# Limits and scaling of multi-Weyl and multifold nodes

## Premises

I take independent electrons at zero temperature in three dimensions. The wave vector $\mathbf q$ and the energy $E$ are measured from the node, with $q_\pm=q_x\pm iq_y=q_\perp e^{\pm i\phi}$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$. My two Hamiltonians are

$$H_n=a\,(q_-^n\sigma_++q_+^n\sigma_-)+\hbar vq_z\sigma_z,\qquad H_S=\hbar v\,\mathbf q\cdot\mathbf S .$$

Here $a,v>0$, $n$ is a positive integer and $\mathbf S$ are the dimensionless matrices of spin $S$. The eigenvalues are

$$E_\pm=\pm\sqrt{a^2q_\perp^{2n}+(\hbar vq_z)^2},\qquad E_m=m\hbar vq ,$$

where the helicity $m=-S,\dots,S$ is the eigenvalue of $\hat{\mathbf q}\cdot\mathbf S$. Both spectra are symmetric about zero, so I take $E>0$. The density of states $g(E)$ is per volume, with no extra spin factor, and $N(E)$ counts the states per volume between the node and $E$. I exclude terms proportional to the unit matrix, which would leave the eigenvectors unchanged but would enter $g$.

The Berry connection is $\mathbf A=i\langle u|\nabla_{\mathbf q}u\rangle$. The Chern number $C$ of a band is the outward flux of $\nabla\times\mathbf A$ through a surface around the node, divided by $2\pi$. The node charge $\chi$ is the sum of $C$ over the bands of negative energy.

## The charges contain no scale

Both Hamiltonians are a vector field dotted into a spin. If the field has polar angles $(\theta,\Phi)$, the eigenstates are $e^{-i\Phi S_z}e^{-i\theta S_y}|m\rangle$. They give $A_\theta=0$ and $A_\Phi=m\cos\theta$, so the curvature is $-m\sin\theta$ and one covering of the sphere contributes $-2m$ to $C$.

For $H_S$ the field points along $\mathbf q$ and covers the sphere once. Therefore

$$C_m=-2m,\qquad \chi=\begin{cases}S(S+1),&S\text{ integer},\\ (S+\tfrac12)^2,&S\text{ half-integer}.\end{cases}$$

Spin 1 has $\chi=2$, and spin 3/2 has $\chi=3+1=4$.

For $H_n=\mathbf d\cdot\boldsymbol\sigma$ the field is $\mathbf d=(aq_\perp^n\cos n\phi,\;aq_\perp^n\sin n\phi,\;\hbar vq_z)$. On a surface of constant energy $\theta$ runs once from $0$ to $\pi$ while $\Phi=n\phi$, so the sphere is covered $n$ times. The lower band has $m=-1/2$, which gives $\chi=n$. Reversing $v$, or exchanging $q_+$ and $q_-$, reverses the sign.

## Which rotations protect $n>1$

Let the two bands cross on an axis of crystal rotation $C_p$, with $p=2,3,4$ or $6$, and let the ratio of their rotation eigenvalues be $e^{-2\pi il/p}$, with $0\le l<p$. Invariance requires the off-diagonal element $f=H_{12}$ to acquire this factor under $\phi\to\phi+2\pi/p$. A monomial $q_-^rq_+^s$ is then allowed if

$$r-s\equiv l\pmod p .$$

For $l=0$ a constant $f_0$ is allowed and removes the crossing from the axis, where the energies become $\pm\sqrt{|f_0|^2+(\hbar vq_z)^2}$. Otherwise the lowest allowed degree is $n=\min(l,p-l)\le p/2$. Among single rotations, $n=2$ therefore requires $C_4$ with $l=2$ or $C_6$ with $l=2,4$. The case $n=3$ requires $C_6$ with $l=3$, and no rotation in the list enforces $n>3$.

The rotation also allows a term proportional to $q_\perp^2\sigma_z$. A shift of $q_z$ by a multiple of $q_\perp^2$ removes it with unit Jacobian, so it changes neither $\chi$ nor $g$.

## Dimensional analysis

The coefficient $a$ is an energy times a length to the power $n$, and $\hbar v$ is an energy times a length. Measuring $q_\perp$ in units of $(E/a)^{1/n}$ and $q_z$ in units of $E/\hbar v$ removes every parameter from the surface of constant energy. Its volume thus scales as $E^{1+2/n}$. Slicing it into discs normal to $q_z$ fixes the prefactor:

$$N_n=\frac{I_n}{8\pi^2}\left(\frac Ea\right)^{2/n}\frac{E}{\hbar v},\qquad I_n=\int_{-1}^1(1-t^2)^{1/n}dt=\frac{\sqrt\pi\,\Gamma(1+1/n)}{\Gamma(3/2+1/n)} .$$

Differentiation gives $g_n=(1+2/n)N_n/E\propto E^{2/n}$, that is

$$g_1=\frac{E^2}{2\pi^2\hbar va^2},\qquad g_2=\frac{E}{8\pi\hbar va},\qquad g_3=\frac{\Gamma(1/3)}{12\pi^{3/2}\Gamma(5/6)}\,\frac{E^{2/3}}{\hbar va^{2/3}} .$$

For $n\ge2$ the two coefficients form one energy,

$$E_*=\left[(\hbar v)^n/a\right]^{1/(n-1)} .$$

The ratio of the transverse to the axial semi-axis of the surface is $(E_*/E)^{1-1/n}$. The surface is flattened below $E_*$ and elongated above it. This is a crossover of shape, and $g_n$ keeps the same power on both sides.

For $H_S$ each band with $m>0$ fills a sphere of radius $E/(m\hbar v)$, so

$$g^{(S)}=\frac{E^2}{2\pi^2(\hbar v)^3}\sum_{m>0}\frac1{m^3} .$$

The sum is $1$ for spin 1 and $8+8/27$ for spin 3/2. For integer $S$ the flat band $m=0$ lies at $E=0$ and has $C=0$. At large $S$ the sum approaches $\zeta(3)$ for integer spin and $7\zeta(3)$ for half-integer spin. Replacing the missing tail by an integral from $S+\tfrac12$ gives the leading correction, $-1/[2(S+\tfrac12)^2]$. The charge grows as $S^2$ while the density of states saturates.

The spin-1 node and the double Weyl node both have charge 2, yet at equal $v$

$$\frac{g^{(1)}}{g_2}=\frac4\pi\,\frac{E}{E_*} .$$

The charge therefore does not fix the exponent, and the double Weyl node has the larger density of states below $\pi E_*/4$.

From here on I set $n=2$ and add four ingredients, one at a time.

## Fourfold anisotropy

For $C_4$ with $l=2$ the selection rule also admits $q_+^2$. I write $f=a(q_-^2+\beta q_+^2)$ with real $\beta\ge0$. For $\beta<1$ I can deform $\beta$ to zero without closing the gap on a surface around the node, so $\chi=2$. For $\beta>1$ I can remove the $q_-^2$ term in the same way, so $\chi=-2$.

At fixed $\phi$ the coefficient $a$ is replaced by $a|1+\beta e^{4i\phi}|$. Since $g_2\propto1/a$, the density of states is $g=g_2G(\beta)$, where

$$G=\int_0^{2\pi}\frac{d\phi}{2\pi\,|1+\beta e^{4i\phi}|}=\frac2\pi K(\beta^2)\quad(\beta<1),\qquad K(u)=\int_0^{\pi/2}\frac{dt}{\sqrt{1-u\sin^2t}} .$$

The first integral also gives $G(\beta)=G(1/\beta)/\beta$. I use $K\simeq(\pi/2)(1+u/4)$ at small $u$ and $K\simeq\tfrac12\ln[16/(1-u)]$ near $u=1$ to get

$$G\simeq\begin{cases}1+\beta^2/4,&\beta\ll1,\\ \pi^{-1}\ln\left(8/|1-\beta|\right),&\beta\to1,\\ \beta^{-1}\left[1+1/(4\beta^2)\right],&\beta\gg1.\end{cases}$$

The charge changes sign at $\beta=1$, where $f=2aq_\perp^2\cos2\phi$ vanishes along two lines in the plane $q_z=0$. For any other $\beta$ the law $g\propto E$ survives, because $\beta$ brings no energy scale.

## Breaking the rotation

A term $-\Delta\sigma_x$ with $\Delta>0$ violates the selection rule. Now $f=aq_-^2-\Delta$ vanishes at $q_x=\pm\sqrt{\Delta/a}$, $q_y=0$. Near these points $f\simeq\pm2\sqrt{a\Delta}\,\delta q_-$, so the double node has split into two simple nodes of charge $+1$ each.

To count states I put $\rho=aq_\perp^2$ and $\psi=2\phi$. Then $d^3q=d\rho\,d\phi\,dd_z/(2a\hbar v)$ and

$$E^2=(\rho-\Delta\cos\psi)^2+d_z^2+\Delta^2\sin^2\psi .$$

At fixed $\psi$ the states below $E$ fill the part $\rho>0$ of a disc of squared radius $E^2-\Delta^2\sin^2\psi$. The discs at $\psi$ and $\psi+\pi$ are mirror images in $\rho=0$, so their two parts add up to one whole disc. Hence

$$N=\frac1{32\pi^2\hbar va}\int_0^{2\pi}\max\left(0,\,E^2-\Delta^2\sin^2\psi\right)d\psi .$$

The derivative is proportional to the range of $\psi$ in which $|\sin\psi|<E/\Delta$:

$$g=g_2\times\begin{cases}(2/\pi)\arcsin(E/\Delta),&E<\Delta,\\ 1,&E\ge\Delta.\end{cases}$$

For $E\ll\Delta$ this becomes

$$g\simeq\frac{E^2}{4\pi^2\hbar va\Delta}\left(1+\frac{E^2}{6\Delta^2}\right).$$

The leading term is $2g_1$ with $a$ replaced by $2\sqrt{a\Delta}$, as the two simple nodes require. Just below the saddle-point energy $\Delta$ there is a square-root cusp, $g/g_2\simeq1-(2/\pi)\sqrt{2(1-E/\Delta)}$. Above $\Delta$ the density of states has no correction at all, while the count keeps a constant deficit:

$$N=N_2\left(1-\frac{\Delta^2}{2E^2}\right),\qquad E\ge\Delta .$$

## A partner node

I next place two nodes at $k_z=\pm k_0$ by taking

$$d_z=\frac{\hbar v}{2k_0}\,(k_z^2-k_0^2),\qquad E_M=\frac{\hbar vk_0}{2},\qquad \epsilon=\frac E{E_M} .$$

The slopes at the nodes are $\pm\hbar v$, so their charges are $\pm2$. At fixed $k_z$ the states below $E$ fill an area $(\pi/a)\sqrt{E^2-d_z^2}$. I differentiate with respect to $E$, substitute $d_z=E\cos t$ and use $|dd_z/dk_z|=\hbar v\sqrt{1+d_z/E_M}$. The two signs of $k_z$ together give

$$g=2g_2F(\epsilon),\qquad F=\frac1\pi\int\frac{dt}{\sqrt{1+\epsilon\cos t}} ,$$

where the integral covers the part of $0<t<\pi$ with a positive radicand. In terms of $K$,

$$F=\begin{cases}\dfrac{2}{\pi\sqrt{1+\epsilon}}\,K\!\left(\dfrac{2\epsilon}{1+\epsilon}\right),&\epsilon<1,\\[2ex] \dfrac{2}{\pi\sqrt{2\epsilon}}\,K\!\left(\dfrac{1+\epsilon}{2\epsilon}\right),&\epsilon>1.\end{cases}$$

**Small $\epsilon$.** The term linear in $\cos t$ averages to zero, and the quadratic term gives $F\simeq1+3\epsilon^2/16$. Integrating over energy gives $N\simeq2N_2(1+3\epsilon^2/32)$.

**Near $\epsilon=1$.** The logarithm of $K$ gives $F\simeq\ln(32/|1-\epsilon|)/(\sqrt2\,\pi)$ on both sides. Here the two surfaces of constant energy, which carry opposite Berry fluxes, merge into one surface of zero net flux.

**Large $\epsilon$.** Expanding $K$ about $u=1/2$ gives

$$F\simeq\frac{c_0}{\sqrt\epsilon}\left(1+\frac{c_1}{\epsilon}\right),\qquad c_0=\frac{\sqrt2\,K(1/2)}{\pi},\qquad c_1=\frac12\,\frac{d\ln K}{du}\bigg|_{u=1/2} ,$$

with $c_0$ = 0.835 and $c_1$ = 0.228. Thus $g\propto E^{1/2}$, as scaling requires when the energy is quadratic along all three axes.

## Magnetic field

I return to a single node and apply a field $B>0$ along $z$, with orbital coupling to the charge $-e$ and no Zeeman term. With $\ell^2=\hbar/eB$ the commutator is $[q_x,q_y]=-i/\ell^2$, so $q_-=\sqrt2\,b/\ell$, where $b$ is an oscillator lowering operator.

The Hamiltonian couples the oscillator state $|j-2\rangle$ in the upper component to $|j\rangle$ in the lower one. Each such pair gives

$$E_j=\pm\sqrt{(\hbar vq_z)^2+(\hbar\omega)^2j(j-1)},\qquad \hbar\omega=\frac{2a}{\ell^2},\qquad j\ge2 .$$

The lower-component states $j=0,1$ have no partner and disperse as $-\hbar vq_z$. These two chiral branches equal the charge in number.

**Weak field, $\hbar\omega\ll E$.** The levels near $E$ have large $j$, and their minima lie at

$$E_j\simeq\hbar\omega\left[j-\frac12-\frac1{8(j-1/2)}\right].$$

They approach an evenly spaced ladder with a spacing linear in $B$.

**Strong field, $\sqrt2\,\hbar\omega>E$.** The chiral branches alone reach the energy $E$. Each contributes $1/(2\pi\ell^2)$ states per area times $1/(2\pi\hbar v)$ per length and energy, so

$$g=\frac{1}{2\pi^2\ell^2\hbar v}=g_2\,\frac{2\hbar\omega}{\pi E} ,$$

which is independent of $E$. At fixed chemical potential $\mu$ this regime begins at

$$B_*=\frac{\hbar\mu}{2\sqrt2\,ea} .$$

## Numbers for a pair of double Weyl nodes

The setting I have in mind is HgCr₂Se₄, but I use no datum of that compound, and the results below belong to the model. I assume $a$ = 0.5 eV nm², $v$ = 2 × 10⁵ m/s and $k_0$ = 1.5 nm⁻¹. For the perturbations I assume $\Delta$ = 2 meV and $\beta$ = 0.3. I set $\mu$ = 20 meV.

| Crossover | What changes | Value |
|---|---|---|
| $\Delta$ | $g\propto E^2$ gives way to $g\propto E$ | 2 meV |
| $\pi E_*/4$ | a spin-1 node of equal $v$ overtakes $g_2$ | 27.2 meV |
| $E_*$ | flattened surface becomes elongated | 34.7 meV |
| $E_M$ | the two pockets merge | 98.7 meV |
| $B_*$ | chiral branches alone remain at $\mu$ | 9.31 T |

For two unperturbed nodes, each Fermi pocket has a transverse semi-axis of 0.200 nm⁻¹ and an axial one of 0.152 nm⁻¹. Together they hold $2N_2$ = 2.42 × 10¹⁷ cm⁻³ electrons, with $2g_2$ = 2.42 × 10¹⁹ eV⁻¹ cm⁻³.

Since $\Delta<\mu<E_M$, the corrections at $\mu$, each with the other perturbations switched off, are as follows.

- The anisotropy raises both $g$ and $N$ by 2.37%, against 2.25% from the leading term.
- The splitting separates the simple nodes by 0.126 nm⁻¹. It leaves $g(\mu)$ unchanged and lowers $N$ by 0.50%.
- The partner node, at $\epsilon$ = 0.203, raises $g$ by 0.787%, against 0.769% from the leading term. It raises $N$ by 0.38% at leading order.

The function $F$ exceeds 1 by 10% at $\epsilon$ = 0.637, which is $E$ = 62.9 meV. With that tolerance, the linear density of states of the model extends from the splitting at 2 meV up to this energy, a factor of 31 in $E$.

The linear law appears as a plateau at $g/g_2\simeq1$ between the cusp at $\Delta$ = 2 meV and the logarithmic peak at $E_M$ = 98.7 meV. I plot the density of states per double node, divided by $g_2$, once with the splitting alone and once with the partner node alone, both at $\beta=0$ and $B=0$. The horizontal line marks the tolerance of 10%, which $F$ first reaches at 62.9 meV.

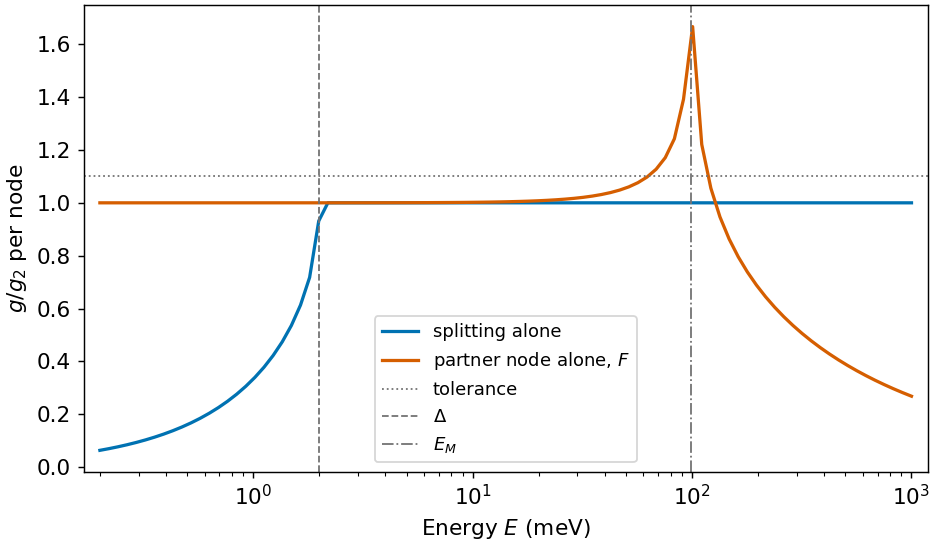

